Codimension of a twofold electronic degeneracy: the von Neumann–Wigner rule

PREMISES

P1. The clamped-nucleus electronic Hamiltonian H(R) is a Hermitian matrix in a finite orthonormal basis. It is a smooth (infinitely differentiable) function of N_int internal coordinates R. Near a nonlinear geometry of N_at nuclei N_int = 3N_at − 6, and for a diatomic N_int = 1.

P2. The symmetry operators imposed on H are independent of R and commute with H(R) at every geometry considered. Time reversal T is antiunitary: ⟨Tu|Tv⟩ = ⟨u|v⟩* = ⟨v|u⟩. For a spin-free Hamiltonian T is complex conjugation and T² = +1. With spin, T² = +1 for an even and T² = −1 for an odd number of electrons. Reflection M in a plane containing all nuclei is unitary and commutes with T. Its square is a rotation through 2π, so M² = −1 for an odd number of electrons with spin.

P3. At a geometry R₀ two levels coincide, and all other levels lie at a nonzero distance from them. A level is a single eigenvalue, or a Kramers doublet when T² = −1.

STATEMENT

Near R₀ there are smooth real functions e(R) and d(R) = (d₁, …, d_c) such that the two levels are

E± = e ± |d|,  |d|² = d₁² + … + d_c².  (1)

Degeneracy therefore imposes c real conditions, where c is fixed by the symmetry:

Case | Symmetry imposed | Form of the problem | c
I | T² = +1 | real symmetric | 2
II | none | complex Hermitian | 3
III | T² = −1 | two Kramers doublets | 5
IV | T² = −1 and M | two Kramers doublets, planar nuclei | 3

Let J be the c × N_int matrix of derivatives ∂dᵢ/∂Rₖ at R₀. The crossing is called transversal if J has rank c. In case IV the coordinates counted are those that keep the nuclei planar.

(a) Near a transversal crossing the seam, the set of degenerate geometries, is a smooth manifold of codimension c. Its dimension is N_int − 2, N_int − 3, N_int − 5 or N_int − 3 in cases I to IV. It survives small smooth perturbations of the same symmetry.

(b) For a displacement δR from R₀ the gap is

E₊ − E₋ = 2|J δR| + O(|δR|²).  (2)

(c) An arbitrarily small perturbation of the same symmetry makes every crossing near R₀ transversal if N_int ≥ c, and removes all of them if N_int < c. In this generic sense, curves of the same symmetry in a diatomic do not cross.

PROOF

Step 1. Reduction to the crossing levels

By P3 a circle in the complex ζ plane encloses the two levels and no others, for all R near R₀. Integration counterclockwise around it gives the projector onto their eigenspaces,

P(R) = (1/2πi) ∮ [ζ − H(R)]⁻¹ dζ.

No eigenvalue lies on the circle, so P is smooth, including at the degeneracy. Write P₀ = P(R₀), and let V₀ be its range, of dimension 2 in cases I and II and 4 in cases III and IV.

The operator S = P₀PP₀ on V₀ is Hermitian and equals the identity at R₀. It is therefore positive nearby and has a smooth inverse square root. Define

U = P S^(−1/2),  h = U†HU.

Then U†U = S^(−1/2) S S^(−1/2) = 1, so U maps V₀ isometrically onto the range of P. The small matrix h(R) thus acts on the fixed space V₀, is smooth, and has the two levels of H as its eigenvalues.

Since T and M commute with H and the eigenvalues of H are real, they map each eigenspace of H onto itself. They consequently commute with P, P₀, S, the real function S^(−1/2), U and h. It remains to find the most general h with each symmetry.

Step 2. No symmetry (case II)

In an orthonormal basis a, b of V₀, define e and d₁ by ⟨a|ha⟩ = e + d₁ and ⟨b|hb⟩ = e − d₁, and put w = ⟨a|hb⟩ = d₂ + id₃. With matrices listed row by row,

h = e + A,  A = [[d₁, w], [w*, −d₁]].  (3)

Multiplication gives A² = (d₁² + |w|²)·1. Because A is traceless, its eigenvalues are ±(d₁² + d₂² + d₃²)^(1/2). This is (1) with c = 3.

Step 3. Time reversal with T² = +1 (case I)

For any nonzero v, the vectors v + Tv and i(v − Tv) are both invariant under T, and at least one is nonzero. Normalising it gives a with Ta = a. The orthogonal complement of a in V₀ is mapped onto itself by T, so the same construction gives b with Tb = b. In this basis

w* = ⟨Ta|Thb⟩ = ⟨Ta|hTb⟩ = ⟨a|hb⟩ = w.

Hence d₃ vanishes at every R, the matrix (3) is real symmetric, and c = 2.

Step 4. Time reversal with T² = −1 (case III)

For any v, antiunitarity gives ⟨v|Tv⟩ = ⟨T²v|Tv⟩ = −⟨v|Tv⟩, so Tv is orthogonal to v. An eigenvector and its time reverse thus form a Kramers doublet.

Choose a unit vector a in V₀ and a unit vector b orthogonal to a and Ta. Then ⟨Ta|Tb⟩ = ⟨b|a⟩ = 0 and ⟨a|Tb⟩ = −⟨b|Ta⟩ = 0, so (a, b, Ta, Tb) is an orthonormal basis. Commutation of h with T is equivalent to the relations

⟨Tu|hTv⟩ = ⟨u|hv⟩*,  ⟨Tu|hv⟩ = −⟨u|hTv⟩*,  (4)

for u and v taken from a and b. The second follows from the first on replacing v by Tv and using T² = −1.

For u = v, the second relation and Hermiticity give ⟨Tu|hu⟩ = −⟨Tu|hu⟩ = 0. The partners of one doublet are therefore uncoupled. One new element remains, s = ⟨a|hTb⟩ = d₄ + id₅, and (4) gives ⟨Ta|hb⟩ = −s*. In 2 × 2 blocks,

h = e + K,  K = [[A, B], [B†, A*]],  B = [[0, s], [−s, 0]],  (5)

with A as in (3) and A* its complex conjugate. Conversely, every matrix of this form satisfies (4), so T imposes no further relation on d₁, …, d₅.

The diagonal blocks of K² are A² + BB† and B†B + A*². Both equal (d₁² + |w|² + |s|²)·1. The upper off-diagonal block is AB + BA*, and it vanishes because

AB = [[−ws, d₁s], [d₁s, w*s]] = −BA*.

The lower one is its adjoint. Hence

K² = (d₁² + d₂² + d₃² + d₄² + d₅²)·1.

Since K is traceless, its eigenvalues are +|d| and −|d|, each twice. This is (1) with c = 5.

Step 5. A mirror plane (case IV)

Because M² = −1, the eigenvalues of M are ±i. If Mv = iv, antilinearity of T gives

M(Tv) = T(iv) = −iTv.

Thus T exchanges the two eigenspaces of M in V₀, and each has dimension 2. Choose a and b in the eigenspace with eigenvalue +i. Then Tb belongs to −i. As h commutes with M, it does not connect the two eigenspaces, and

s = ⟨a|hTb⟩ = 0

at every planar geometry. The matrix (5) splits into the blocks e + A and e + A*. Any such pair of blocks commutes with both M and T, so w remains complex. The conditions d₄ = d₅ = 0 hold identically, and c falls from 5 to 3.

Step 6. The seam and the cone

By (1) the seam is the solution set of d(R) = 0. If J has rank c, some c of its columns are independent. The implicit function theorem then gives the corresponding c coordinates as smooth functions of the other N_int − c. The same theorem applies when the strength of a perturbation of the same symmetry is included as a further variable, so a small perturbation displaces the seam without destroying it. This proves (a).

Taylor's theorem gives d = J δR + O(|δR|²), and inserting this in (1) proves (b). At a transversal crossing the c rows of J span the branching space, in which the two surfaces form a double cone. The null space of J is tangent to the seam.

The matrix J can be found without constructing U. Let a prime denote a derivative at R₀ with respect to any parameter of H. There HU = eU, and U is the identity on V₀, so

h′ = P₀H′P₀ + e(U†U)′ = P₀H′P₀.  (6)

To first order, h is therefore the projection of H onto V₀.

Step 7. Genericity and the diatomic

Let K(η) be the traceless matrix of the case concerned, (3) or (5), with d replaced by a constant vector η of c components. Near R₀ the perturbed Hamiltonian H − UK(η)U† has the same symmetry as H, and its vector d is replaced by d − η. Its crossings are the solutions of d(R) = η.

By Sard's theorem almost every η is a regular value of the smooth map d, meaning that the derivative has rank c at every solution. Such η exist arbitrarily close to zero. If N_int ≥ c, all perturbed crossings are then transversal. If N_int < c, rank c is impossible, so there are no solutions.

For two states of the same symmetry species of a diatomic, restrict H to that species, taking one partner if the species is degenerate. The restricted problem belongs to case I or II, so c ≥ 2 > N_int = 1 and a crossing is removable. This completes (c). For states of different species, w vanishes by symmetry. The single condition d₁ = 0 remains, and one coordinate suffices to meet it transversally.

Three nuclei lie in a plane at every geometry, and a nonlinear triatomic has N_int = 3. Without spin–orbit coupling, its transversal crossings between two states of the same spin and the same mirror species are therefore curves (case I). With spin–orbit coupling and an odd number of electrons, its transversal crossings between two Kramers doublets are isolated points (case IV).

ILLUSTRATION: A MODEL OF Cu₃ WITH SPIN–ORBIT COUPLING

Assume one s-like orbital |j⟩ on each atom, three independent electrons, and nuclei in the xy plane. With σ the Pauli matrices and site 4 identified with site 1, take the 6 × 6 one-electron Hamiltonian

H = Σⱼ [(−tⱼ + iν·σ)|j⟩⟨j+1| + Hermitian conjugate].  (7)

Here tⱼ > 0 is the hopping energy of the bond from j to j + 1, and the real vector ν describes spin–orbit coupling. Time reversal is −iσ_y times complex conjugation. It leaves iσ unchanged and so commutes with H. The reflection M = iσ_z commutes with H if and only if ν_x = ν_y = 0.

Call the three doublet energies ε₁ ≤ ε₂ ≤ ε₃. With the lowest doublet filled, the third electron gives two states of energies 2ε₁ + ε₂ and 2ε₁ + ε₃. Their gap is Δ = ε₃ − ε₂.

Quantising the spin along ν splits (7) into two complex-conjugate 3 × 3 blocks, one of which has the hopping elements zⱼ = −tⱼ + i|ν|. Both have the characteristic equation

ε³ − pε − q = 0,  p = Σⱼ|zⱼ|²,  q = 2 Re(z₁z₂z₃).

A double root requires (p/3)³ = (q/2)². The inequality of the arithmetic and geometric means gives

(p/3)³ ≥ |z₁z₂z₃|² ≥ (q/2)².

Degeneracy thus occurs if and only if the |zⱼ| are equal and their product is real. The first requirement means t₁ = t₂ = t₃ = t. The second then reads |ν|(3t² − |ν|²) = 0. For |ν| < √3 t the conditions are

t₁ = t₂ = t₃,  ν_x = ν_y = ν_z = 0.  (8)

These are five conditions in general, three with the mirror plane, and two without spin–orbit coupling. Where they hold, the levels are −2t, t, t, so P3 is satisfied.

The upper levels there have the orbital vectors (2, −1, −1)/√6 and (0, 1, −1)/√2. Taking these with spin up as a and b, equation (6) gives, to first order,

d₁ = (t₁ − 2t₂ + t₃)/3,  d₂ = (t₃ − t₁)/√3,
d₃ = √3 ν_z,  d₄ = √3 ν_y,  d₅ = √3 ν_x.  (9)

Use as coordinates the bond extensions x₁, x₂, x₃ from an equilateral reference triangle, with mean x̄. Let

tⱼ = t₀ − g xⱼ,  ν_z = ν₀ − κx̄,  ν_x = ν_y = 0.

The assumed parameters are t₀ = 1 eV, g = 1.5 eV/Å, ν₀ = 10 meV and κ = 50 meV/Å, on the assumed domain |xⱼ| ≤ 0.3 Å. Throughout this domain |ν| < √3 tⱼ. All results below belong to this model and are not measured properties of Cu₃.

Without spin–orbit coupling, (8) gives the line x₁ = x₂ = x₃, of dimension 3 − 2 = 1. With it, the line shrinks to the single point

x₁ = x₂ = x₃ = x_c = ν₀/κ = 0.200 Å,

of dimension 3 − 3 = 0. By (9) the rows of J are

−(g/3)(1, −2, 1),  (g/√3)(1, 0, −1),  −(κ/√3)(1, 1, 1).

Their determinant is 2g²κ/3 = 0.0750 eV³/Å³, which is nonzero, so the crossing is transversal. The rows are mutually orthogonal. By (2), the gap opens with slope 2√(2/3) g = 2.45 eV/Å along each of the two Jahn–Teller distortions and 2κ = 0.100 eV/Å along the breathing direction, distance being the Euclidean length in (x₁, x₂, x₃).

The table compares Δ from diagonalising (7) with 2|d| from (9). It uses a stretch δ = 0.03 Å of one bond. The last row adds an assumed external term ν_x = 5 meV, which breaks the mirror symmetry and preserves T.

(x₁, x₂, x₃) | Spin–orbit term | Δ (meV) | First order (meV)
(0, 0, 0) | none | 0 | 0
(0, 0, 0) | ν_z | 34.64 | 34.64
(δ, 0, 0) | ν_z | 68.56 | 68.43
(x_c, x_c, x_c) | ν_z | 0 | 0
(x_c + δ, x_c, x_c) | ν_z | 60.24 | 60.02
(x_c, x_c, x_c) | ν_z and ν_x | 17.32 | 17.32

With the external term, |ν| < √3 tⱼ still holds and the condition ν_x = 0 in (8) fails at every geometry, so no crossing remains in the domain. The three bond lengths can meet the three conditions of the planar trimer, but they cannot meet the five that apply once its mirror symmetry is broken.

The plot below shows the gap 2|d| from (9) along the equilateral geometries x₁ = x₂ = x₃, with ν₀ = 10 meV and κ = 50 meV/Å where spin–orbit coupling is included. Without the coupling the gap vanishes along the whole line, whereas with ν_z alone it closes only at x_c = 0.200 Å. Adding ν_x = 5 meV turns this point into an avoided crossing with a minimum gap of 17.32 meV.

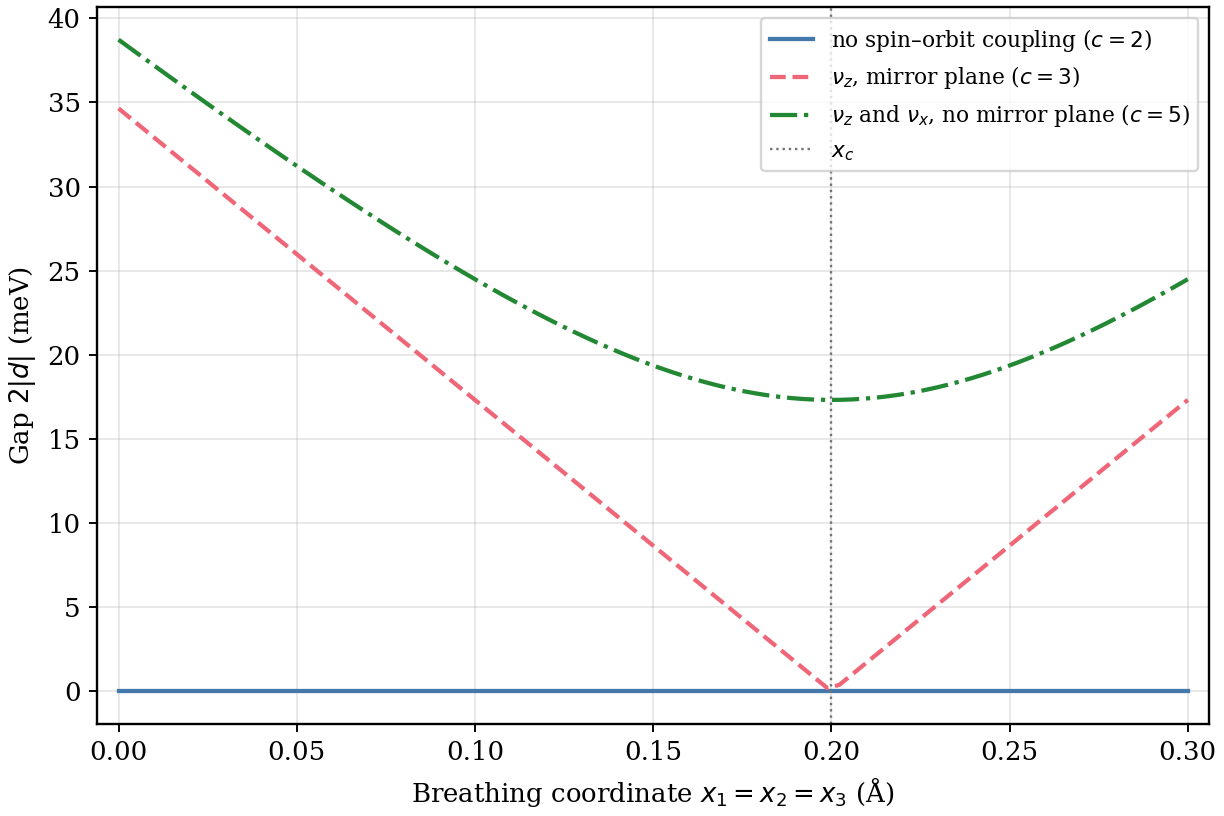

